# The quadratic thickness law for a film with one rough wall

A metal film of mean thickness $d$ conducts along its plane, and the roughness of one wall is its sole source of resistance. This guide derives

$$\sigma=\frac{e^2d^2}{4\hbar k_F S_0}.$$

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The elementary charge is $e>0$, so an electron carries $-e$. Vectors $\mathbf r$ and $\mathbf k$ lie in the film plane, $z$ is the normal, and $A$ is the film area. Each orbital state holds two spins. The conductivity $\sigma$ is the sheet conductance divided by $d$.

1. Electrons are free, with mass $m$, at zero temperature. Their Fermi energy is $E_F=\hbar^2k_F^2/2m$, and $k_F$ stays fixed when $d$ changes.
2. The wave function vanishes at the flat wall $z=0$ and at the rough wall $z=d+h(\mathbf r)$.
3. The height has zero mean and correlation $\langle h(\mathbf r)h(\mathbf r')\rangle=C(\mathbf r-\mathbf r')$. Its integral is $S_0=\int C(\mathbf r)\,d^2r$, with the dimension length$^4$.
4. The roughness is short-range: its spectrum $W(\mathbf Q)=\int C(\mathbf r)e^{-i\mathbf Q\cdot\mathbf r}d^2r$ equals $S_0$ for all $|\mathbf Q|\le 2k_F$.
5. The height is small compared with every length over which the waves vary, so first order in $h$ gives the scattering amplitude.
6. Scattering is weak enough for the golden rule and for a Boltzmann equation with one occupation function per subband. The level widths are smaller than the subband spacings.
7. Many subbands are occupied: $k_Fd/\pi\gg1$. There is no bulk scattering.

The result is thus the leading term for weak roughness at fixed $d$, followed by the limit of many subbands.

## 2. The smooth film

With $h=0$, the normalised transverse functions and wave numbers are

$$\phi_n(z)=\sqrt{\frac2d}\,\sin q_nz,\qquad q_n=\frac{n\pi}{d},\qquad n=1,2,\dots$$

The energy is $E=\hbar^2(q_n^2+k^2)/2m$. At the Fermi energy, subband $n$ has in-plane wave number $k_n$, where

$$k_n^2=k_F^2-q_n^2.$$

The occupied subbands are $n=1,\dots,N$. Here $N$ is the integer part of $\nu=k_Fd/\pi$, and $\nu$ is taken not to be an integer.

## 3. What the rough wall does

**Predict.** The potential inside the film is zero, so there is no obvious perturbation to put into a matrix element. Which property of $\phi_n$ at the wall can replace it: its value or its slope?

The value is zero, so the slope must enter. To find how, let the incoming wave be $\psi_0=\phi_n(z)e^{i\mathbf k\cdot\mathbf r}/\sqrt A$ and the first-order scattered wave $\psi_1$. The total wave vanishes at $z=d+h$. Expanding to first order, with $\psi_0(d)=0$, gives

$$\psi_1(\mathbf r,d)=-h(\mathbf r)\,\partial_z\psi_0(\mathbf r,d).$$

The rough wall has become a boundary value on the flat plane $z=d$. Project the scattered wave on subband $n'$ by defining $c(\mathbf r)=\int_0^d\phi_{n'}\psi_1\,dz$. Two integrations by parts give

$$\int_0^d\phi_{n'}\,\partial_z^2\psi_1\,dz=-\phi_{n'}'(d)\,\psi_1(\mathbf r,d)-q_{n'}^2c(\mathbf r).$$

The other boundary terms vanish because $\phi_{n'}$ is zero at both walls and $\psi_1$ is zero at $z=0$. Insert the boundary value and use the free Schrödinger equation for $\psi_1$:

$$\left(E-\frac{\hbar^2q_{n'}^2}{2m}+\frac{\hbar^2\nabla^2}{2m}\right)c=-\frac{\hbar^2}{2m}\,\phi_{n'}'(d)\,h\,\partial_z\psi_0(\mathbf r,d).$$

This is the first-order scattering equation $(E-H_0)c=V\psi_0$, projected on subband $n'$. The effective matrix element can therefore be read off:

$$\langle n'\mathbf k'|V|n\mathbf k\rangle=-\frac{\hbar^2}{2m}\phi_{n'}'(d)\phi_n'(d)\,\frac1A\int h(\mathbf r)e^{i(\mathbf k-\mathbf k')\cdot\mathbf r}d^2r.$$

**Check the sign.** For a uniform shift $h$ the diagonal element is $-\hbar^2q_n^2h/(md)$, because $\phi_n'(d)^2=2q_n^2/d$. Differentiating $\hbar^2\pi^2n^2/(2md^2)$ with respect to $d$ and multiplying by $h$ gives the same energy change. A wider film lowers the level.

## 4. The scattering rate

Square the matrix element and average over the roughness. The double integral over $\mathbf r$ and $\mathbf r'$ yields $W/A$. Energy conservation limits both in-plane wave numbers to at most $k_F$, so the transfer is at most $2k_F$ and premise 4 sets $W=S_0$:

$$\left\langle|\langle n'\mathbf k'|V|n\mathbf k\rangle|^2\right\rangle=\frac{\hbar^4}{m^2d^2}\,q_n^2q_{n'}^2\,\frac{S_0}{A}.$$

**Predict.** Does this expression depend on the angle between $\mathbf k$ and $\mathbf k'$? What does that imply for the current carried by the electrons scattered into a state?

There is no angular dependence. Electrons arriving from opposite in-plane directions come with equal weight, so their contributions to a current-carrying deviation cancel. The total out-scattering rate is then also the rate at which the current relaxes.

Scattering conserves spin. Each subband has $Am/(2\pi\hbar^2)$ in-plane states per unit energy and spin. The golden rule gives

$$\frac1{\tau_n}=\frac{2\pi}{\hbar}\sum_{n'=1}^{N}\frac{Am}{2\pi\hbar^2}\,\frac{\hbar^4q_n^2q_{n'}^2S_0}{m^2d^2A}
=\frac{\hbar S_0}{md^2}\,q_n^2\sum_{n'=1}^{N}q_{n'}^2.$$

The factor $q_n^2$ belongs to the initial subband: an electron moving nearly parallel to the wall has a small slope there and scatters slowly. The sum collects the final subbands.

## 5. From rates to conductivity

Apply a field $F$ along $x$. Write the occupation as $f_0+g_n$, where $f_0$ is the equilibrium function. Since the in-scattering term cancels, the linearised Boltzmann equation is

$$-eFv_x\frac{\partial f_0}{\partial E}=-\frac{g_n}{\tau_n},
\qquad\text{so}\qquad
g_n=eF\tau_nv_x\frac{\partial f_0}{\partial E}.$$

The current density is the sum of $-ev_xg_n$ over states, divided by the film volume. At zero temperature $-\partial f_0/\partial E=\delta(E-E_F)$, hence

$$\sigma=\frac{e^2}{d}\sum_{n=1}^{N}\tau_n\,2\int\frac{d^2k}{(2\pi)^2}\,v_x^2\,\delta(E-E_F).$$

The density of states for two spins is $m/(\pi\hbar^2)$ per area, and the angular average of $v_x^2$ is $\hbar^2k_n^2/(2m^2)$. Their product is $k_n^2/(2\pi m)$. Therefore

$$\sigma=\frac{e^2}{2\pi md}\sum_{n=1}^{N}k_n^2\tau_n.$$

**Predict.** Insert $\tau_n$. Will the mass survive?

It cancels, because $\tau_n$ is proportional to $m$. With $q_n=n\pi/d$ and $k_F=\nu\pi/d$,

$$\sigma_N=\frac{e^2d^3}{2\pi^3\hbar S_0}\,
\frac{\displaystyle\sum_{n=1}^{N}\left(\frac{\nu^2}{n^2}-1\right)}{\displaystyle\sum_{n=1}^{N}n^2}.$$

This is the conductivity for a finite number of subbands under premises 1 to 6.

## 6. The limit of many subbands

**Predict.** The prefactor contains $d^3$. Which power of $\nu$ must the ratio of sums contain to leave $d^2$?

Start with the denominator. Its closed form is $N(N+1)(2N+1)/6$. Since $\nu-1<N<\nu$, the ratio $N/\nu$ tends to one, and

$$\frac1{\nu^3}\sum_{n=1}^{N}n^2\longrightarrow\frac13.$$

Large $n$ dominates this sum: an electron scatters mainly into subbands with steep wave functions at the wall.

For the numerator, use $\sum_{n=1}^{\infty}n^{-2}=\pi^2/6$. The omitted tail beyond $N$ is smaller than $1/N$, and the term $-1$ contributes $-N$ in total. After division by $\nu^2$ both corrections vanish in the limit:

$$\frac1{\nu^2}\sum_{n=1}^{N}\left(\frac{\nu^2}{n^2}-1\right)\longrightarrow\frac{\pi^2}{6}.$$

Small $n$ dominates here. This sum must stay discrete: replacing it by an integral from $q=0$ would make it diverge.

The ratio of sums approaches $(\pi^2/6)\cdot3/\nu=\pi^2/(2\nu)=\pi^3/(2k_Fd)$. Hence

$$\sigma=\frac{e^2d^3}{2\pi^3\hbar S_0}\cdot\frac{\pi^3}{2k_Fd}
=\boxed{\frac{e^2d^2}{4\hbar k_FS_0}}.$$

The missing power was $\nu^{-1}$, which removes one factor of $d$.

The ratio $\sigma_N/\sigma$ of the finite-sum conductivity to the boxed limit is plotted against $\nu$, the only parameter on which it depends; the two smooth curves bound its values. At each integer $\nu$ a new subband opens and the ratio drops from the upper curve to the lower one, then climbs back before the next opening. Both curves approach the many-subband limit, the upper one from above and the lower one, more slowly, from below.

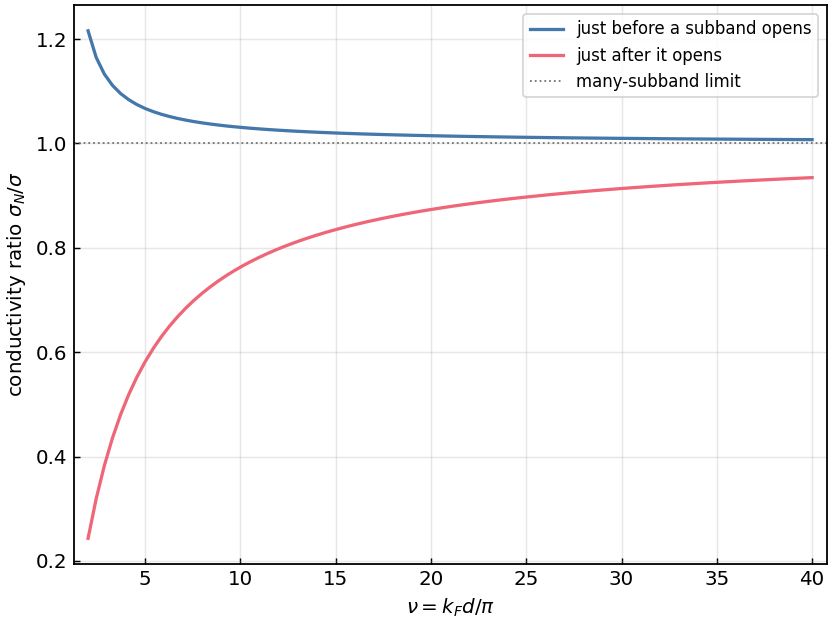

## 7. Read the square physically

**Predict.** Which subband carries the largest share of the current, and how does its lifetime grow with thickness?

In the many-subband limit the rate becomes

$$\frac1{\tau_n}=\frac{\hbar S_0k_F^3}{3\pi md}\,q_n^2,
\qquad
\tau_n=\frac{3md^3}{\pi\hbar S_0k_F^3n^2}.$$

For fixed $n$ the lifetime grows as $d^3$. The conductivity divides the sheet conductance by $d$, which leaves $d^2$. The share of subband $n$ tends to $6/(\pi^2n^2)$, so the lowest subband carries 60.8 percent of the current.

The resistivity $\rho=1/\sigma$ falls as $d^{-2}$ at fixed $k_F$ and $S_0$. Doubling the thickness divides it by four.

## 8. Turn the premises into a test

**Predict.** Can $S_0$ be chosen freely once the spectrum is flat up to $2k_F$ and the height must be small?

Let $\Delta^2=\langle h^2\rangle$. It is the integral of $W/(2\pi)^2$ over all $\mathbf Q$. A power spectrum is nowhere negative, so the disc $|\mathbf Q|\le2k_F$ alone supplies a lower bound:

$$\Delta^2\ge\int_0^{2k_F}\frac{S_0\,Q\,dQ}{2\pi}=\frac{S_0k_F^2}{\pi},
\qquad\text{so}\qquad
k_F\Delta\ge k_F^2\sqrt{\frac{S_0}{\pi}}.$$

Premise 5 needs $k_F\Delta\ll1$, which therefore requires $k_F^4S_0/\pi\ll1$.

Premise 6 concerns the width $\hbar/\tau_n$ relative to the distance to the next subband. Dividing the two gives

$$\frac{\hbar/\tau_n}{E_{n+1}-E_n}=\frac{2S_0k_F^3}{3\pi d}\,\frac{n^2}{2n+1}<\frac{k_F^4S_0}{3\pi^2},$$

where $E_n=\hbar^2q_n^2/2m$, and the last step uses $n^2/(2n+1)<n/2$ and $n<\nu$. A small $k_F^4S_0$ is thus necessary for premise 5 and, in the many-subband limit, sufficient to keep each level width below the distance to the next subband.

## 9. Numerical illustration

Represent an aluminium film by the free-electron model above, with an assumed Fermi wave number of 17.5 nm⁻¹. The given thickness is 4 nm and the given roughness integral is 0.002 nm⁴.

The number of occupied subbands is 22. The boxed formula gives

- conductivity: 2.78 × 10⁷ Ω⁻¹ m⁻¹;
- resistivity: 3.59 × 10⁻⁸ Ω m.

The finite sums of Section 5 give a conductivity of 2.56 × 10⁷ Ω⁻¹ m⁻¹, which is 0.919 times the boxed value. This ratio isolates the effect of replacing the finite sums by their limits.

**Predict.** Do these inputs pass the test of Section 8?

They do not. The lower bound on $k_F\Delta$ is 7.73, which exceeds one. For the highest occupied subband, the ratio of width to spacing is 6.12, which also exceeds one. The conductivity above is therefore the value of the leading-order formula extrapolated beyond its premises, and it is no prediction for an aluminium film.

To bring the lower bound on $k_F\Delta$ down to an assumed threshold of 0.1, the roughness integral would have to be

$$S_0=\frac{\pi(k_F\Delta)^2}{k_F^4},$$

which is 3.35 × 10⁻⁷ nm⁴ for the same Fermi wave number.